**Which way does the titanium loss move when you change the TiN recipe?**

Dear colleague,

Your titanium nitride film grows from $\mathrm{TiCl_4}$ in hydrogen and nitrogen, and at equilibrium a small fraction $f$ of the titanium stays in the gas. Suppose you change one condition and leave the rest alone. Does $f$ rise or fall, and by what factor? Here are six changes to predict:

1. The $\mathrm{TiCl_4}$ charge is doubled.
2. The hydrogen pressure is halved.
3. The nitrogen pressure is halved.
4. The whole gas is thinned to half its pressure at the same composition.
5. The temperature is raised by 100 K at the same pressures.
6. The nitrogen share of the $\mathrm{H_2}$–$\mathrm{N_2}$ mixture is lowered from 1/3 to 1/5 at the same sum of their pressures.

**The law behind the answers**

The reaction is

$$\mathrm{TiCl_4 + 2\,H_2 + \tfrac12\,N_2 = TiN(s) + 4\,HCl}.$$

I take ideal gases in a parcel of fixed volume and temperature, with the hydrogen and nitrogen pressures held constant. The solid is pure TiN with activity 1, and its volume is neglected. Titanium occurs as $\mathrm{TiCl_4}$ or TiN, chlorine as $\mathrm{TiCl_4}$ or HCl, and the charge contains no HCl. All pressures $p$ in the formulas are divided by the standard pressure of 100 kPa.

Let $p_0$ be the pressure of $\mathrm{TiCl_4}$ before any of it reacts. The titanium and chlorine balances then give

$$p_{\mathrm{TiCl_4}}=f p_0,\qquad p_{\mathrm{HCl}}=4(1-f)p_0 .$$

Put these into the equilibrium condition:

$$K=\frac{p_{\mathrm{HCl}}^4}{p_{\mathrm{TiCl_4}}\,p_{\mathrm{H_2}}^2\,p_{\mathrm{N_2}}^{1/2}}
=\frac{4^4p_0^3(1-f)^4}{f\,p_{\mathrm{H_2}}^2\,p_{\mathrm{N_2}}^{1/2}} .$$

Solved for the factor $f$ in the denominator, this reads

$$f=\varepsilon(1-f)^4,\qquad
\varepsilon=\frac{4^4p_0^3}{K\,p_{\mathrm{H_2}}^2\,p_{\mathrm{N_2}}^{1/2}} .$$

Near complete deposition $f$ is small, $(1-f)^4$ tends to 1, and $f\simeq\varepsilon$. This is the residual halide law. For a chloride $\mathrm{MCl}_n$ that forms MX with a source of X at activity $a_X$, the same steps give

$$f\simeq\frac{n^n p_0^{\,n-1}}{K\,p_{\mathrm{H_2}}^{n/2}\,a_X}.$$

Your case has $n=4$ and $a_X=p_{\mathrm{N_2}}^{1/2}$, because $K$ is written for half a mole of $\mathrm{N_2}$.

**First by reasoning**

*More $\mathrm{TiCl_4}$.* Each molecule that deposits its titanium releases four HCl. If $f$ stayed put while $p_0$ doubled, the numerator of the reaction quotient would grow by $2^4$ and the denominator by 2. The quotient would be 8 times too large. Near full yield the HCl pressure hardly responds to $f$, so the residual $\mathrm{TiCl_4}$ has to restore the balance: $f$ rises by a factor of 8. The residual pressure $fp_0$ rises by a factor of 16.

*Less hydrogen.* Hydrogen enters squared on the reactant side. Halving it raises $f$ by a factor of 4.

*Less nitrogen.* Nitrogen enters as a square root. Halving it raises $f$ by $\sqrt2$.

*A thinner gas.* Now the three effects compete. The smaller charge gives 1/8, the hydrogen gives 4 and the nitrogen gives $\sqrt2$. Their product is $1/\sqrt2$, so $f$ falls. The mole count agrees: the reaction turns 7/2 moles of gas into 4, and lower pressure favours the side with more gas.

*A hotter reactor.* The pressures stay fixed, so $K$ alone acts. With a reaction enthalpy $\Delta H$ and a reaction entropy $\Delta S$ that do not depend on temperature,

$$K=\exp\!\left(-\frac{\Delta H-T\Delta S}{RT}\right),\qquad
\frac{\varepsilon(T')}{\varepsilon(T)}=\exp\!\left[-\frac{\Delta H}{R}\left(\frac1T-\frac1{T'}\right)\right].$$

For an endothermic reaction, heating lowers $f$. The entropy cancels from the factor.

*A different mixture.* Let $x$ be the nitrogen share of the fixed sum $p_{\mathrm{H_2}}+p_{\mathrm{N_2}}$. Then $\varepsilon\propto(1-x)^{-2}x^{-1/2}$, and

$$\frac{d\ln\varepsilon}{dx}=\frac{2}{1-x}-\frac{1}{2x}.$$

This is negative below $x=1/5$ and positive above it. The loss is therefore smallest at four parts hydrogen to one part nitrogen, and going from 1/3 to 1/5 lowers $f$.

**Then by calculation**

The starting point is 1000 K with $p_0$ at 1 kPa, hydrogen at 50 kPa and nitrogen at 25 kPa. For the equilibrium constant I use a model reaction with an assumed enthalpy of 50 kJ/mol and an assumed entropy of 70 J/(mol K), per mole of TiN formed. They give $K$ = 11.1. The absolute fractions below, and the factor for heating, belong to this model.

At the start the law gives $\varepsilon$ = 1.85 × 10⁻⁴, and the full balance, solved numerically with $(1-f)^4$ kept, gives $f$ = 1.85 × 10⁻⁴. Each change starts again from this point.

| Change | New $\varepsilon$ | Factor from the law | Factor from the full balance |
|---|---|---|---|
| $\mathrm{TiCl_4}$ doubled | 0.00148 | 8.000 | 7.959 |
| $\mathrm{H_2}$ halved | 7.39 × 10⁻⁴ | 4.000 | 3.991 |
| $\mathrm{N_2}$ halved | 2.61 × 10⁻⁴ | 1.414 | 1.414 |
| All pressures halved | 1.31 × 10⁻⁴ | 0.7071 | 0.7073 |
| Heated by 100 K | 1.07 × 10⁻⁴ | 0.5789 | 0.5790 |
| Nitrogen share 1/5 | 1.66 × 10⁻⁴ | 0.8965 | 0.8966 |

The signs are those predicted: the first three changes raise the loss, and the last three lower it.

The line for the $\mathrm{TiCl_4}$ charge is the steepest, the one for hydrogen falls less steeply, and those for nitrogen and for all pressures together are the flattest. Plotted is the factor $\varepsilon'/\varepsilon$ from the law when one pressure, or all of them at once, is changed from the starting point at 1000 K, with everything else held fixed.

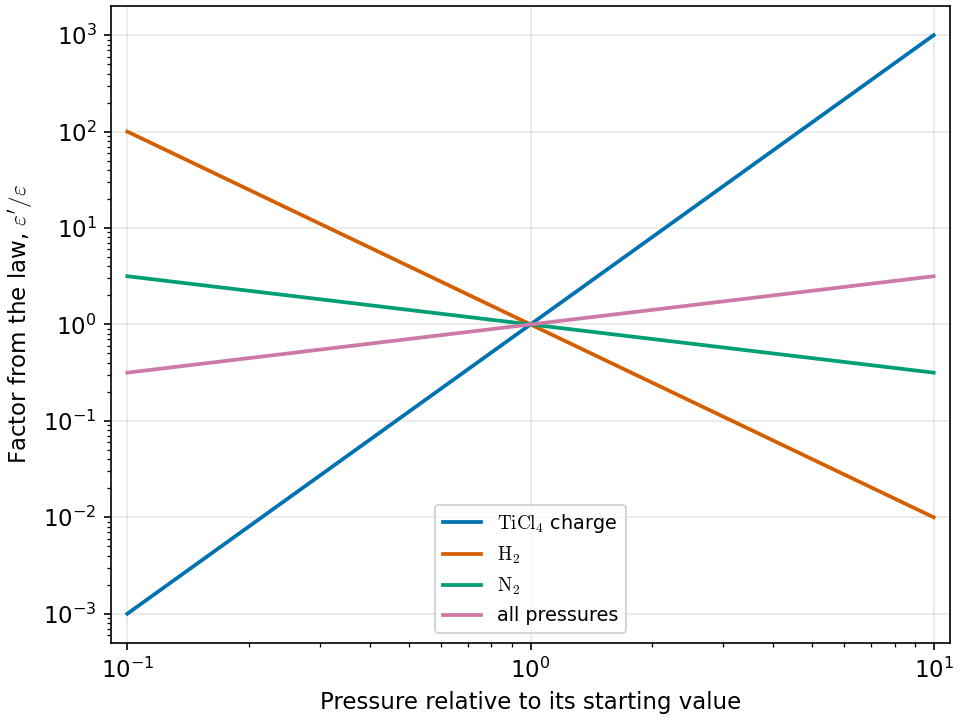

The small differences between the last two columns can be bounded. Since $0<f<1$, the full balance gives $f<\varepsilon$. Bernoulli's inequality gives $(1-f)^4\ge1-4f>1-4\varepsilon$. Together,

$$\varepsilon(1-4\varepsilon)<f<\varepsilon .$$

If a change takes $\varepsilon$ to $\varepsilon'$ and $f$ to $f'$, with $4\varepsilon<1$, it follows that

$$1-4\varepsilon'<\frac{f'/f}{\varepsilon'/\varepsilon}<\frac{1}{1-4\varepsilon}.$$

The largest $\varepsilon'$ in the table belongs to the doubled charge, where $4\varepsilon'$ is 0.59 %. No factor in the table departs from the law by more than that.

**What this means for your choice of knob**

The factors for the charge, the two gas pressures, the total pressure and the mixture contain no $K$. Within the stated premises they hold for any value of $K$ that keeps $\varepsilon$ small before and after the change. The heating factor does need $\Delta H$, and its direction reverses if the sign of $\Delta H$ does.

You can also trade one knob against another. If you double the charge and want the same $f$, the law asks for $p_{\mathrm{H_2}}^2$ to grow by 8, hence for hydrogen pressure higher by a factor of $2\sqrt2$. Nitrogen alone would have to rise by a factor of $8^2$, because it acts through its square root.